# Spin-orbit gap of a flat honeycomb sheet: how it responds

**Question.** A flat graphene-type sheet has a spin-orbit gap of about 24.3 µeV at the corner K of its Brillouin zone. One condition is changed at a time:

1. the p-shell spin-orbit constant is doubled;
2. every hopping integral is reduced by the same factor;
3. the s level is raised halfway to the p level;
4. a perpendicular electric field is applied;
5. the two sublattices are shifted to different heights.

Does the gap grow or shrink, and by how much?

## Model and conventions

Each atom carries orthogonal orbitals s, $p_x$, $p_y$, $p_z$, $d_{xz}$ and $d_{yz}$. Hopping joins nearest neighbours and follows the Slater-Koster two-centre rules. The d orbitals hop to $p_z$ only. Spin-orbit coupling is on-site, $\xi_p\,\mathbf L\cdot\mathbf S$ and $\xi_d\,\mathbf L\cdot\mathbf S$, with $\mathbf L$ and $\mathbf S$ in units of $\hbar$. Spin is measured along the sheet normal $z$.

All parameters below are assumed, so the numbers on this page belong to the model.

| Parameter | Assumed value |
|---|---|
| $\xi_p$ | 6 meV |
| $\xi_d$ | 0.8 meV |
| $E_p-E_s$ | 8 eV |
| $E_d-E_p$ | 12.5 eV |
| $V_{sp\sigma}$ | 5 eV |
| $W=V_{pp\sigma}-V_{pp\pi}$ | 8 eV |
| $V_{pd\pi}$ | 1 eV |
| $z_0=\langle s\lvert z\rvert p_z\rangle$ | 0.02 nm |

The $x$ axis lies along one bond from A to B. The three bonds from A then have angles $\theta_j=2\pi j/3$. With bond length $b$, take $\mathbf K=(0,\,4\pi/(3\sqrt3\,b))$, so the Bloch phase of bond $j$ is $e^{i\theta_j}$. Three sums follow:

$$\sum_j e^{i\theta_j}=0,\qquad \sum_j e^{i\theta_j}(\cos\theta_j,\sin\theta_j)=\tfrac32(1,i),$$

$$\sum_j e^{i\theta_j}(\cos2\theta_j,\sin2\theta_j)=\tfrac32(1,-i).$$

The first removes $p_z$–$p_z$ and s–s hopping at K. Four π levels remain, A↑, A↓, B↑ and B↓, degenerate before spin-orbit coupling acts. At half filling two of them are occupied. "Gap" means the distance between the second and third level at K.

## The result to be used

Use $|p_\pm\rangle=\mp(|p_x\rangle\pm i|p_y\rangle)/\sqrt2$, and the same combinations $d_\pm$ of $d_{xz}$ and $d_{yz}$. The s–p and $p_z$–d hoppings are linear in $(\cos\theta_j,\sin\theta_j)$ and follow from the second sum. The hoppings among $p_x$ and $p_y$ consist of a constant, which the first sum removes, and terms in $(\cos2\theta_j,\sin2\theta_j)$, which the third sum gives. These hoppings remain at K:

- $p_+$ on A with s on B, and $p_-$ on B with s on A, each of strength $g=3V_{sp\sigma}/\sqrt2$;
- $p_-$ on A with $p_+$ on B, of strength $3W/2$ in magnitude;
- $p_z$ on A with $d_-$ on B, and $p_z$ on B with $d_+$ on A, each of strength $3V_{pd\pi}/\sqrt2$.

Downfolding replaces the other orbitals Q by an effective term in the π space P:

$$H_{\rm eff}=H_{PP}+H_{PQ}(E-H_{QQ})^{-1}H_{QP}.$$

The estimates below keep the lowest order in each coupling and set $E=E_p$ in the σ block.

**σ route.** Spin-orbit coupling flips the spin and takes A↑ to $p_+$↓ on the same atom, with amplitude $\xi_p/\sqrt2$. That orbital hops to s on B. Inverting the two-by-two block gives the diagonal p element $(E_s-E_p)/g^2$, so A↑ shifts by

$$\frac{\xi_p^2}{2}\,\frac{E_s-E_p}{g^2}=\frac{(E_s-E_p)\,\xi_p^2}{9V_{sp\sigma}^2}.$$

A↓ goes to $p_-$↑, whose hopping partner is another p orbital at $E_p$. The corresponding element is then zero, and A↓ stays put at this order. On B the spins are interchanged.

**d route.** A↑ mixes with $d_-$↑ on B, where $L_zS_z=-1/2$. This d state lies lower than its ↓ counterpart, so it pushes A↑ down more strongly. On B, $d_+$ reverses the order of the spins.

Both routes therefore lower the pair A↑, B↓ relative to A↓, B↑ when $E_s<E_p$. The contributions add:

$$\Delta=\Delta_d+\Delta_\sigma,\qquad \Delta_d=\frac{9V_{pd\pi}^2\,\xi_d}{2(E_d-E_p)^2},\qquad \Delta_\sigma=\frac{(E_p-E_s)\,\xi_p^2}{9V_{sp\sigma}^2}.$$

The parameters give $\Delta_d=$ 23.0 µeV and $\Delta_\sigma=$ 1.28 µeV, together 24.3 µeV. The d route supplies the larger part, although $\xi_d$ is smaller than $\xi_p$; it is of first order in its spin-orbit constant, the σ route of second order.

## Change 1: double $\xi_p$

**Reasoning.** The d part does not contain $\xi_p$. The σ part needs one spin flip to leave the π space and another to return, so it is quadratic. The gap grows, but by much less than a factor of four, because the larger part stays fixed.

**Calculation.** The σ part is multiplied by 4:

$$\delta\Delta=3\Delta_\sigma=+3.84\ \text{µeV}.$$

The new gap is 28.2 µeV.

## Change 2: weaken all hopping

Let every hopping integral be multiplied by $f=$ 0.95, with on-site energies and spin-orbit constants fixed. This is a simple model of a lengthened bond.

**Reasoning.** The two routes respond in opposite directions. Weaker $V_{pd\pi}$ means less d character in the π level, so $\Delta_d$ falls. In the σ block, hopping drives bonding and antibonding states away from $E_p$. Weaker $V_{sp\sigma}$ lets them approach it, so $\Delta_\sigma$ rises. The larger d part decides the sign, and the gap shrinks.

**Calculation.** With $\Delta_d\propto f^2$ and $\Delta_\sigma\propto f^{-2}$,

$$\delta\Delta=(1-f^2)\left(\frac{\Delta_\sigma}{f^2}-\Delta_d\right)=−2.11\ \text{µeV}.$$

The bracket is negative here. In a model with $\Delta_\sigma>f^2\Delta_d$ the same weakening would widen the gap.

## Change 3: raise the s level halfway to $E_p$

**Reasoning.** If s and p were degenerate, the bonding and antibonding states of the σ block would lie symmetrically about $E_p$. Their pushes on the π level would cancel. Raising $E_s$ towards $E_p$ moves the block towards this balance, so the σ part shrinks. The d part is unaffected.

**Calculation.** $\Delta_\sigma$ is proportional to $E_p-E_s$, which is halved:

$$\delta\Delta=-\tfrac12\Delta_\sigma=−0.640\ \text{µeV}.$$

Raising the s level above $E_p$ would reverse the sign of $\Delta_\sigma$, and the two routes would then oppose each other.

## Change 4: apply a perpendicular field

The field is $\mathcal E=$ 0.5 V/nm along $z$. An electron of charge $-e$ gains the potential energy $e\mathcal E z$. In the model this acts through the on-site element $e\mathcal E z_0$ between s and $p_z$.

**Reasoning.** The field lets A↑ enter s on A without a spin flip. The electron hops to $p_-$↑ on B, and spin-orbit coupling takes it to B↓. A↑ and B↓ are the degenerate lower pair, so any coupling between them splits it symmetrically. One member rises towards the upper pair, and the gap shrinks. Reversing the field changes the sign of the coupling but leaves the splitting the same.

**Calculation.** The off-diagonal element of the inverted σ block is $-1/g$. This route contributes

$$e\mathcal E z_0\left(-\frac1g\right)\frac{\xi_p}{\sqrt2}=-\frac{e\mathcal E z_0\,\xi_p}{3V_{sp\sigma}}.$$

The route with the spin flip first and the field last contributes the same amount with the same sign. The total coupling is $-2\lambda_R$, with

$$\lambda_R=\frac{e\mathcal E z_0\,\xi_p}{3V_{sp\sigma}}=4.00\ \text{µeV}.$$

Measured from the upper pair, the levels are $0,\,0,\,-\Delta\pm2\lambda_R$. As long as $2|\lambda_R|<\Delta$,

$$\delta\Delta=-2|\lambda_R|=−8.00\ \text{µeV}.$$

The gap at K closes at $2|\lambda_R|=\Delta$, which is a field of 1.52 V/nm. Beyond it, the second and third levels are the two at zero, so the gap at K stays closed.

One member of the lower pair rises linearly with the field and crosses the upper pair at 1.52 V/nm, while the other sinks at the same rate. The curves are the estimated π levels of the flat sheet at K, measured from the upper pair, with all parameters in the table held fixed. Beyond the crossing, the degenerate upper pair lies between the two split levels and so supplies the second and third levels.

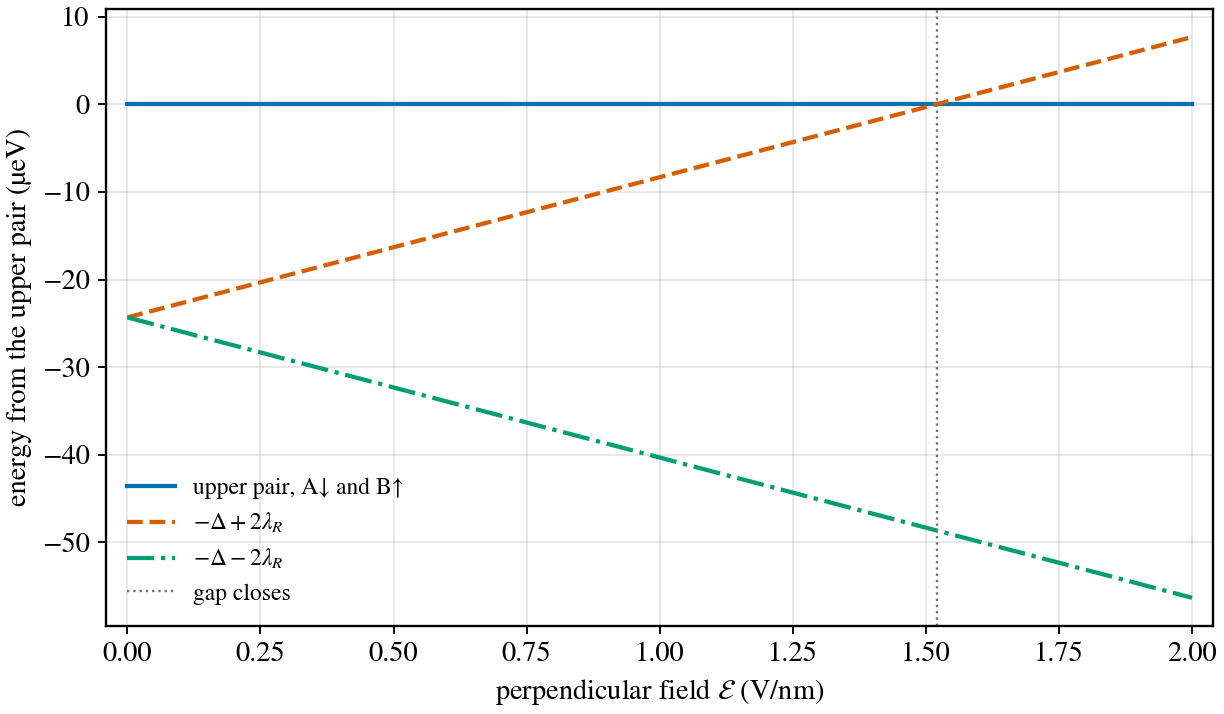

## Change 5: buckle the sheet

Let the B atoms lie higher than the A atoms by a fraction $t=$ 0.03 of the horizontal bond length. The $p_z$–d hopping is held at its flat value.

**Reasoning.** In the flat sheet, reflection in the plane forbids hopping from $p_z$ to $p_x$ and $p_y$. Tilted bonds allow it. A↑ then acquires some $p_-$↑ on B, and this admixture has $L_zS_z=-1/2$. It lowers A↑ without any spin flip, so $\xi_p$ now enters at first order. A↓ is raised. The gap grows, and the effect is even in $t$, because it depends on the weight of the admixture.

**Calculation.** The direction cosines of a bond are $1/\sqrt{1+t^2}$ horizontally and $t/\sqrt{1+t^2}$ vertically. They give a hopping from $p_z$ on A to $p_-$ on B of

$$u=\frac{3Wt}{\sqrt2\,(1+t^2)},$$

and they change $g^2$ to $g^2/(1+t^2)$. The admixed amplitude is therefore

$$a=\frac{u(1+t^2)(E_s-E_p)}{g^2}=\frac{\sqrt2\,W(E_s-E_p)\,t}{3V_{sp\sigma}^2}.$$

A↑ and A↓ shift by $\mp\xi_pa^2/2$. Terms linear in both $t$ and $\xi_p$ that would couple A↑ to B↓ cancel, because the hopping from $p_z$ on B to $p_+$ on A is $-u$. Hence

$$\delta\Delta=\xi_pa^2=\frac{2\,\xi_p\,W^2(E_p-E_s)^2\,t^2}{9V_{sp\sigma}^4}=+7.86\ \text{µeV}.$$

This small tilt adds more than the whole σ part of the flat sheet.

## Check by diagonalisation

At K, the model matrix has one eight-state block containing A↑ and B↓, and two six-state blocks of equal energies containing A↓ and B↑. Diagonalising them tests the estimates without expanding in any coupling.

| Case | Estimate (µeV) | Diagonalised (µeV) |
|---|---|---|
| Flat sheet, gap | 24.3 | 22.4 |
| 1. $\xi_p$ doubled, change | 3.84 | 3.62 |
| 2. hopping weakened, change | −2.11 | −1.79 |
| 3. s level raised, change | −0.640 | −0.602 |
| 4. field applied, change | −8.00 | −7.60 |
| 5. sheet buckled, change | 7.86 | 6.49 |

All five signs agree. The sizes differ because d admixture lowers the π level below $E_p$ and takes weight from $p_z$, while the estimates use $E=E_p$ and full $p_z$ weight. With $V_{pd\pi}=0$, diagonalisation gives 1.28 µeV for the flat gap and 7.77 µeV for the change on buckling, against estimates of 1.28 and 7.86 µeV.